We compared three limiting laws for the fluctuating current in a closed channel of $N=100$ sites. Particles hop to each empty neighbouring site at rate $\Gamma$, never share a site, and initially fill each site independently with probability $\rho$. If $Q$ is the net number that have crossed the middle bond by time $t$, then $\langle Q^2\rangle/[\rho(1-\rho)]$ does not depend on $\rho$, and we evaluated it exactly as a finite sum over relaxation modes.

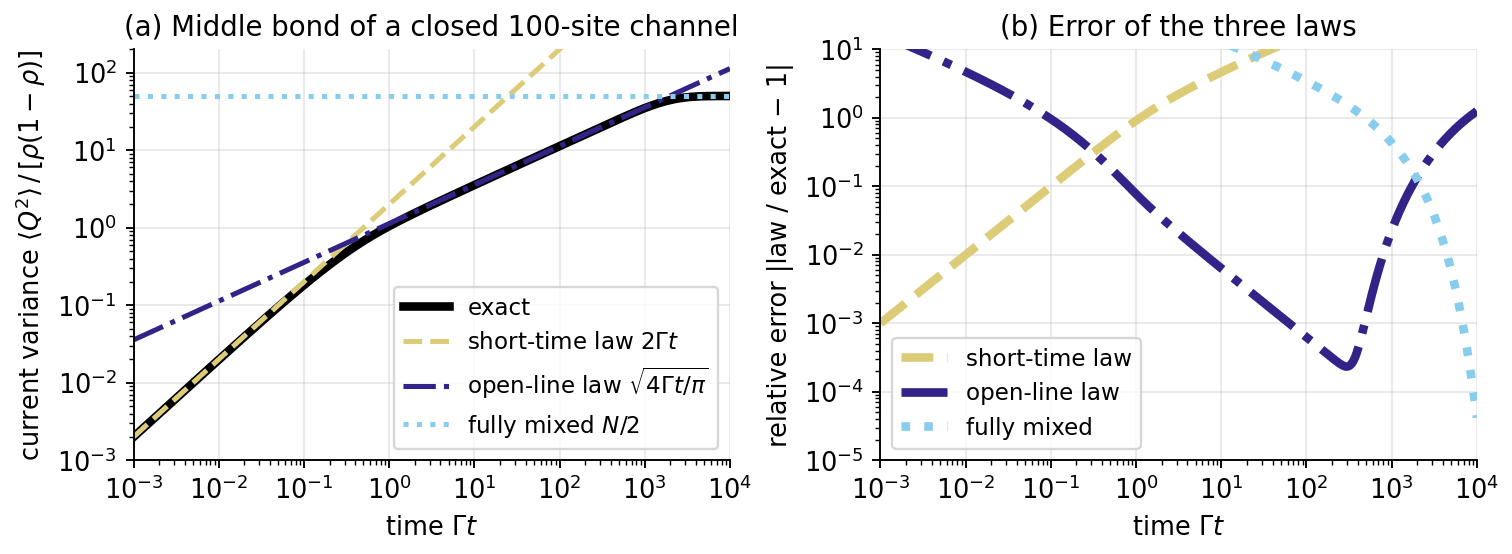

**Figure 1.** Current fluctuations at the middle bond of a closed 100-site hard-core lattice gas. (a) Exact scaled variance (black) with the laws for isolated hops (yellow, dashed), an infinitely long channel (dark blue, dash-dotted) and complete mixing (light blue, dotted). (b) Magnitude of each law's relative error, in the same colours. All axes are logarithmic; averages run over hops and initial arrangements.

Each law has its own period of validity, and the lowest curve in Fig. 1b identifies the best choice at any time. The lead changes at $\Gamma t\approx0.3$ and again near $2\times10^3$. Choosing the best law is not always enough, however. Along the $10^{-2}$ gridline, the open-line law meets a 1% tolerance only from $\Gamma t\approx6$ to about 800. On either side of this window lies a gap in which no law qualifies. From start to end of the early gap, time grows by a factor of about 600; across the late gap, by less than 6. In the early gap, both competing errors vary only as powers of time: the short-time error grows in proportion to $t$, while the open-line error eventually falls as $1/t$. At the late changeover, the approach to complete mixing is exponential, so the light-blue curve soon plunges through the tolerance.

The dark-blue minimum also reveals that the open-line error never changes sign. Its left branch comes from the discreteness of the lattice, its right branch from the closed ends. Had these corrections opposed each other, the error would have passed through zero and the logarithmic curve would have plunged without limit. Instead it turns smoothly at a finite depth. Which sign the error has must be read from Fig. 1a: the dash-dotted line lies above the exact curve at both extremes, so the open-line law overestimates the variance throughout.

Channel length affects the two changeovers differently. Equating the short-time and open-line laws gives $\Gamma t=1/\pi$, independent of $N$; equating the open-line and mixed laws gives $\Gamma t=\pi N^2/16$. If the upper edge of the 1% window also scales as $N^2$, shortening the channel to 10 sites moves it from 800 to about 8, almost onto the lower edge. The square-root law therefore needs a channel appreciably longer than ten sites to offer a useful window at this accuracy.